\section*{Appendix: Half-cycle mass balance in the conversion etching of SiO$_2$}

\subsection*{Result and conventions}

An oxidised silicon surface is exposed in turn to HF and to trimethylaluminium, Al(CH$_3$)$_3$. Each half-cycle ends with a purge that carries away all volatile products. The solid consists of the remaining SiO$_2$, an alumina layer on top of it and, after the HF half-cycle, aluminium fluoride. The silicon beneath the oxide does not react, so its mass cancels from every difference below.

The steady regime means that the alumina layer holds the same amount of material at the same point of successive cycles. All mass changes refer to one mole of conversion events, each of which consumes three SiO$_2$ units. Let $G$ be the mass gained by the solid in the HF half-cycle, $L$ the mass lost in the trimethylaluminium half-cycle, and $D=L-G$ the net loss per cycle; all three are counted positive. The result is
\begin{equation}
G=12M_{\mathrm F}-6M_{\mathrm O},\qquad
L=12M_{\mathrm F}+3M_{\mathrm{Si}},\qquad
\frac{G}{D}=\frac{4M_{\mathrm F}-2M_{\mathrm O}}{M_{\mathrm{Si}}+2M_{\mathrm O}} .
\label{eq:result}
\end{equation}
The mass of aluminium and the thickness of the alumina layer do not appear.

The atomic molar masses are $M_{\mathrm{Si}}=28.085$, $M_{\mathrm O}=15.999$, $M_{\mathrm F}=18.998$ and $M_{\mathrm{Al}}=26.982$, all in g/mol. They give
\begin{equation}
G=132.0\ \mathrm{g/mol},\qquad
L=312.2\ \mathrm{g/mol},\qquad
\frac{G}{D}=0.732 .
\end{equation}

\subsection*{First derivation: reaction extents}

This route follows the solid compounds. Three reactions change their amounts. In the HF half-cycle alumina is fluorinated,
\begin{equation}
\mathrm{Al_2O_3+6\,HF\rightarrow 2\,AlF_3+3\,H_2O}.
\label{eq:fluor}
\end{equation}
In the trimethylaluminium half-cycle the fluoride leaves by ligand exchange, and silica is converted to alumina:
\begin{equation}
\mathrm{AlF_3+2\,Al(CH_3)_3\rightarrow 3\,AlF(CH_3)_2},
\label{eq:exchange}
\end{equation}
\begin{equation}
\mathrm{3\,SiO_2+4\,Al(CH_3)_3\rightarrow 2\,Al_2O_3+3\,Si(CH_3)_4}.
\label{eq:conv}
\end{equation}
The compounds AlF(CH$_3$)$_2$, Si(CH$_3$)$_4$ and H$_2$O are taken to leave as gases.

Let $a$, $b$ and $x$ be the extents per cycle, in moles, of reactions (\ref{eq:fluor}), (\ref{eq:exchange}) and (\ref{eq:conv}). Over a full cycle the amounts of alumina and fluoride change by
\begin{equation}
\Delta n_{\mathrm{Al_2O_3}}=-a+2x,\qquad
\Delta n_{\mathrm{AlF_3}}=2a-b .
\end{equation}
Both changes vanish in the steady regime, hence
\begin{equation}
a=2x,\qquad b=4x .
\label{eq:extents}
\end{equation}
For each three SiO$_2$ converted, two Al$_2$O$_3$ are fluorinated and four AlF$_3$ are removed.

In the HF half-cycle the solid exchanges $2x$ moles of Al$_2$O$_3$ for $4x$ moles of AlF$_3$. Division by $x$ gives
\begin{equation}
G=4M_{\mathrm{AlF_3}}-2M_{\mathrm{Al_2O_3}} .
\label{eq:G1}
\end{equation}
In the other half-cycle it loses $4x$ moles of AlF$_3$ and $3x$ moles of SiO$_2$, and gains $2x$ moles of Al$_2$O$_3$:
\begin{equation}
L=4M_{\mathrm{AlF_3}}+3M_{\mathrm{SiO_2}}-2M_{\mathrm{Al_2O_3}} .
\label{eq:L1}
\end{equation}
The difference is $D=3M_{\mathrm{SiO_2}}$, the mass of the silica removed.

To reach the atomic form, insert $M_{\mathrm{AlF_3}}=M_{\mathrm{Al}}+3M_{\mathrm F}$, $M_{\mathrm{Al_2O_3}}=2M_{\mathrm{Al}}+3M_{\mathrm O}$ and $M_{\mathrm{SiO_2}}=M_{\mathrm{Si}}+2M_{\mathrm O}$. In equation (\ref{eq:G1}) the terms $4M_{\mathrm{Al}}$ cancel and leave $12M_{\mathrm F}-6M_{\mathrm O}$. In equation (\ref{eq:L1}) the terms $4M_{\mathrm{Al}}$ and $6M_{\mathrm O}$ cancel and leave $12M_{\mathrm F}+3M_{\mathrm{Si}}$. Division of $G$ by $D$ then gives equation (\ref{eq:result}).

The thickness drops out for a definite reason. Let $n$ be the amount of alumina before the HF half-cycle. It becomes $n-2x$ after HF and returns to $n$ after trimethylaluminium, so $n$ cancels from both mass differences. The condition $n\geq 2x$ ensures that enough alumina is present. The extent $x$ may itself depend on $n$, but it multiplies gain and loss alike and cancels from their ratio.

The gas side provides a closing check. Twice reaction (\ref{eq:fluor}), four times reaction (\ref{eq:exchange}) and once reaction (\ref{eq:conv}) add up to
\begin{equation}
\mathrm{3\,SiO_2+12\,HF+12\,Al(CH_3)_3\rightarrow 3\,Si(CH_3)_4+12\,AlF(CH_3)_2+6\,H_2O}.
\end{equation}
The HF half-cycle takes up 12 HF and releases 6 H$_2$O. The hydrogen masses cancel, and the solid gains $12M_{\mathrm F}-6M_{\mathrm O}$, as before.

\subsection*{Second derivation: element and charge ledger}

This route uses neither reaction equations nor extents. It counts the atoms in the solid and requires the solid to stay neutral, with formal oxidation states $+4$ for Si, $+3$ for Al, $-2$ for O and $-1$ for F. Let $h_j$ and $t_j$ be the changes in the number of atoms of element $j$ in the HF and trimethylaluminium half-cycles, per three SiO$_2$ removed.

Over a cycle the solid loses three Si and six O, while its contents of Al and F return to their earlier values:
\begin{equation}
h_{\mathrm{Si}}+t_{\mathrm{Si}}=-3,\quad
h_{\mathrm O}+t_{\mathrm O}=-6,\quad
h_{\mathrm{Al}}+t_{\mathrm{Al}}=0,\quad
h_{\mathrm F}+t_{\mathrm F}=0 .
\label{eq:period}
\end{equation}
HF removes neither silicon nor aluminium, and trimethylaluminium removes no oxygen:
\begin{equation}
h_{\mathrm{Si}}=0,\qquad h_{\mathrm{Al}}=0,\qquad t_{\mathrm O}=0 .
\label{eq:select}
\end{equation}
All six oxygen atoms therefore leave in the HF half-cycle, so $h_{\mathrm O}=-6$. Neutrality in that half-cycle requires
\begin{equation}
4h_{\mathrm{Si}}+3h_{\mathrm{Al}}-2h_{\mathrm O}-h_{\mathrm F}=0
\quad\Rightarrow\quad h_{\mathrm F}=12 .
\end{equation}
Each departing oxygen is replaced by two fluorines. Equations (\ref{eq:period}) then fix the other half-cycle:
\begin{equation}
t_{\mathrm{Si}}=-3,\qquad t_{\mathrm{Al}}=0,\qquad t_{\mathrm F}=-12 .
\end{equation}
Neutrality holds there too, since $4(-3)-(-12)=0$. The value $t_{\mathrm{Al}}=0$ is a net count: as many aluminium atoms are deposited by conversion as leave with the fluoride.

Weighting the counts with the atomic masses gives
\begin{equation}
G=h_{\mathrm F}M_{\mathrm F}+h_{\mathrm O}M_{\mathrm O}=12M_{\mathrm F}-6M_{\mathrm O},
\end{equation}
\begin{equation}
L=-t_{\mathrm F}M_{\mathrm F}-t_{\mathrm{Si}}M_{\mathrm{Si}}=12M_{\mathrm F}+3M_{\mathrm{Si}} .
\end{equation}
Their difference is $D=3M_{\mathrm{Si}}+6M_{\mathrm O}$, and the ratio in equation (\ref{eq:result}) follows. The layer thickness never enters, because the ledger contains changes and no inventories.

\subsection*{Mass changes per area}

Let the cycle remove a thickness $d$ of oxide of density $\rho$. The net loss per area is $\rho d$. With $r=G/D$, the HF half-cycle adds $r\rho d$ and the trimethylaluminium half-cycle removes $(1+r)\rho d$. For a model oxide with assumed values $\rho=2.2$ g/cm$^3$ and $d=0.04$ nm, the gain is 6.44 ng/cm$^2$, the loss is 15.2 ng/cm$^2$ and the net loss is 8.80 ng/cm$^2$.

\subsection*{What each route assumes}

\paragraph{Both routes.} The alumina layer is stationary, HF does not remove silica directly, and all silicon leaves in the trimethylaluminium half-cycle. The amount of each kind of retained ligand and adsorbed molecule is the same after either purge. Periodicity from cycle to cycle does not secure this last premise. If a mass $w$ of neutral adsorbed molecules, per mole of conversion events, is present after the trimethylaluminium purge and leaves intact in the HF half-cycle, all other changes in the solid being the same, the gain becomes $G-w$ and the loss $L-w$. The net loss stays $D$, and the ratio falls by $w/D$.

\paragraph{The first route.} The fluorinated alumina becomes AlF$_3$ completely, and the next half-cycle removes all of this fluoride. Reactions (\ref{eq:fluor}) to (\ref{eq:conv}) account for every change in the solid. 

This route also shows what stationarity contributes. Suppose that $\delta$ moles of Al$_2$O$_3$ accumulate per mole of conversion events, while the fluoride is still fully removed. Then $a=(2-\delta)x$, and
\begin{equation}
\frac{G}{D}=\frac{(2-\delta)\,(2M_{\mathrm{AlF_3}}-M_{\mathrm{Al_2O_3}})}
{3M_{\mathrm{SiO_2}}-\delta M_{\mathrm{Al_2O_3}}} .
\label{eq:drift}
\end{equation}
Its derivative with respect to $\delta$ has the sign of $2M_{\mathrm{Al_2O_3}}-3M_{\mathrm{SiO_2}}$, which is positive. While the net loss is positive, accumulation thus raises the ratio. An assumed $\delta=0.2$ changes it from 0.732 to 0.743.

The ratio $G/D$ from equation (\ref{eq:drift}) is plotted against $\delta$, the moles of Al$_2$O$_3$ accumulated per mole of conversion events, with the fluoride fully removed in each cycle. The curve starts at the steady value 0.732, marked by the horizontal line, and rises ever more steeply as $\delta$ grows.

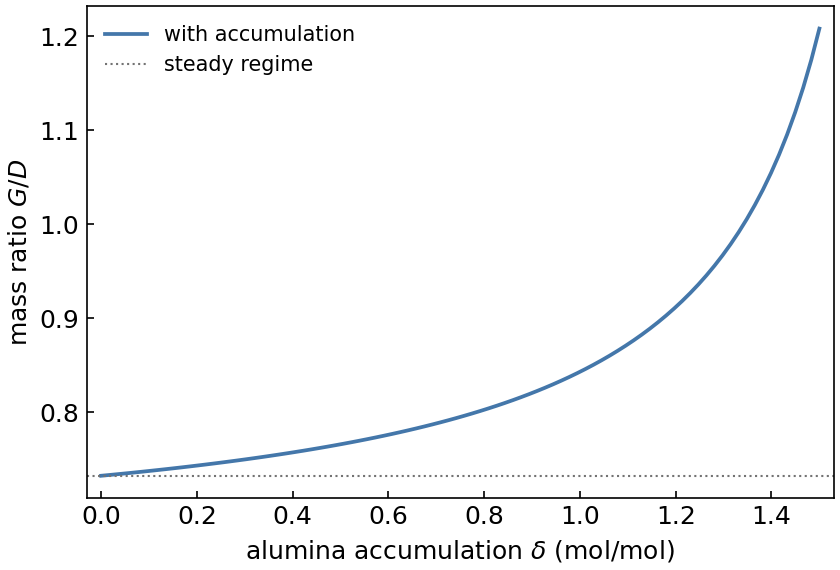

\paragraph{The second route.} The formal oxidation states are fixed, the solid is neutral after each purge, and equations (\ref{eq:period}) and (\ref{eq:select}) hold. Complete formation of AlF$_3$ is not required. An oxyfluoride formed by
\begin{equation}
\mathrm{Al_2O_3+2\,HF\rightarrow 2\,AlOF+H_2O}
\end{equation}
also exchanges one oxygen for two fluorines. If its oxygen stays in the solid during the trimethylaluminium half-cycle and the fluorine content repeats from cycle to cycle, the ledger and equation (\ref{eq:result}) are unchanged.